\section*{Return of a vacancy in copper}

\textbf{Problem.} A single vacancy walks on the infinite fcc lattice of Cu at $T=600$~K. Its jumps are independent and reach each of the 12 nearest neighbours at the rate $\nu e^{-E/k_BT}$. Assume a model barrier $E=0.7$~eV and an attempt frequency $\nu=k_B\Theta/h$, with Debye temperature $\Theta=343$~K (compiled value, Wikipedia). Find

(a) the probability $R$ of ever returning to the starting site, also for walks confined to a $[110]$ row or a $(001)$ plane;

(b) the mean number $S_n$ of distinct sites visited in each case, to leading order in large $n$, evaluated at $n=100000$ jumps;

(c) the mean duration of these jumps for the unconfined vacancy.

\textbf{Solution.} (a) Let $P_n$ be the probability of being at the origin after $n$ jumps, and $F_n$ that of first returning then. Sorting paths by their first return gives the renewal equation
\begin{equation}
P_n=\delta_{n0}+\sum_{j=1}^{n}F_jP_{n-j}.
\end{equation}
With $P(z)=\sum_nP_nz^n$, $F(z)=\sum_{n\ge1}F_nz^n$ and $0\le z<1$, this reads $P=1+FP$. Taking $z\to1^-$,
\begin{equation}
P(z)=\frac{1}{1-F(z)},\qquad R=F(1)=1-\frac{1}{P(1)}.
\end{equation}

Measure lengths in half cube edges, so that the jump vectors $\mathbf s$ are integer. Independent jumps have the $n$-step characteristic function $\lambda^n$, where $\lambda(\mathbf k)=\langle e^{i\mathbf k\cdot\mathbf s}\rangle$. Fourier inversion and the geometric series give
\begin{equation}
P(z)=\int_{[-\pi,\pi]^d}\frac{d^dk}{(2\pi)^d}\,\frac{1}{1-z\lambda(\mathbf k)}.
\end{equation}
With $c_i=\cos k_i$, the row has $\lambda=c_1$, the plane (a square lattice) $\lambda=c_1c_2$, and the crystal $\lambda=(c_1c_2+c_2c_3+c_3c_1)/3$.

In each case $1-\lambda$ vanishes quadratically at isolated points. Each contributes $\int_0 q^{d-3}\,dq$ to $P(1)$, up to a factor, with $q$ the distance from the point. This diverges for $d\le2$ and converges for $d=3$. Hence P\'olya's theorem: $R=1$ in the row and the plane, $R<1$ in the crystal.

Define $K(m)=\int_0^{\pi/2}(1-m\sin^2\phi)^{-1/2}d\phi$ and use $\int_0^\pi dk/(A-B\cos k)=\pi/\sqrt{A^2-B^2}$ for $A>|B|$. Then
\begin{equation}
P_{\rm row}=\frac{1}{\sqrt{1-z^2}},\qquad
P_{\rm plane}=\frac{2}{\pi}K(z^2)\sim\frac1\pi\ln\frac{8}{1-z}\quad(z\to1^-).
\end{equation}
For the crystal, integrate over $k_3$, then substitute $\tan(k_2/2)=\sin(k_1/2)\tan\phi$:
\begin{equation}
\begin{aligned}
P(1)&=\frac{3}{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{dk_1\,dk_2}{\sqrt{(3-c_1c_2)^2-(c_1+c_2)^2}}\\
&=\frac{3}{2\pi^2}\int_0^\pi K\!\left(1-\tfrac14\sin^2k_1\right)dk_1
=\frac{9\,\Gamma(1/3)^6}{2^{14/3}\pi^4}.
\end{aligned}
\end{equation}
The last equality is Watson's fcc integral. Thus
\begin{equation}
P(1)=1.3447,\qquad R=0.2563.
\end{equation}

(b) Reversing the order of the jumps shows that jump $n$ reaches a new site with the probability of no return in $n$ jumps, $1-\sum_{j=1}^nF_j$. Summing, with $S_0=1$,
\begin{equation}
\sum_nS_nz^n=\frac{1-F(z)}{(1-z)^2}=\frac{1}{(1-z)^2P(z)}.
\end{equation}
Since $S_n$ is monotone, Karamata's Tauberian theorem applies: a generating function $\sim(1-z)^{-\rho}L\big(1/(1-z)\big)$, with $\rho>0$ and $L$ slowly varying, implies $S_n\sim n^{\rho-1}L(n)/\Gamma(\rho)$. The row has $\rho=3/2$, $L=\sqrt2$; the plane $\rho=2$, $L=\pi/\ln 8n$; the crystal $\rho=2$, $L=1-R$. The leading terms are
\begin{equation}
S_n\sim
\begin{cases}
\sqrt{8n/\pi}=505 & \text{row},\\
\pi n/\ln(8n)=2.31 \times 10^{4} & \text{plane},\\
(1-R)\,n=7.44 \times 10^{4} & \text{crystal}.
\end{cases}
\end{equation}
So $S_n/n\to0$ for the two recurrent walks, while in the crystal a limiting fraction $0.744$ of the jumps reaches new sites.

The number of distinct sites per jump, $S_n/n$, is plotted against $n$ from these leading terms, with $n=100000$ marked. It is constant in the crystal and falls as $n^{-1/2}$ in the row, to 0.0050 at the mark. In the plane it falls only logarithmically and is still 0.23 there, although return is certain.

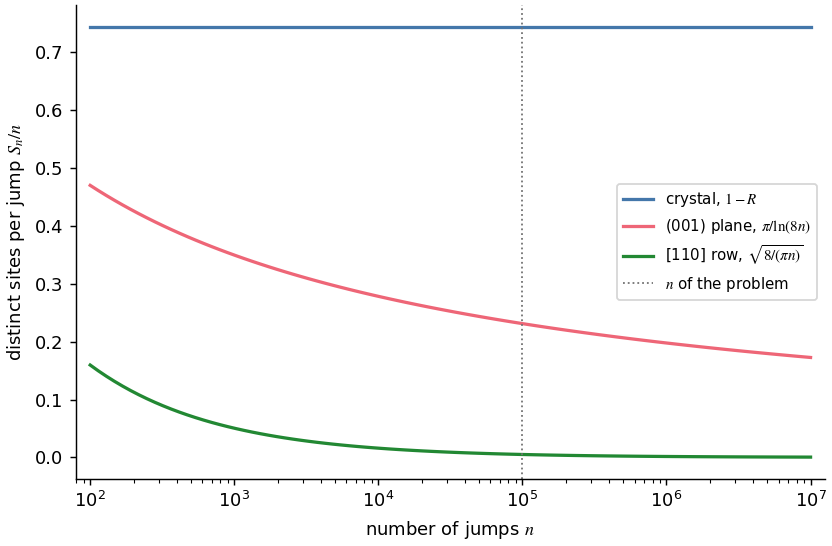

(c) With $\nu=7.15 \times 10^{12}\ \mathrm{s^{-1}}$ and $k_BT=51.7$~meV, the model's total jump rate and mean duration are
\begin{equation}
w=12\,\nu e^{-E/k_BT}=1.13 \times 10^{8}\ \mathrm{s^{-1}},\qquad
t=\frac{n}{w}=0.884\ \mathrm{ms}.
\end{equation}
The assumed $E$ and $\nu$ set this time scale; $R$ and $S_n$ do not depend on them.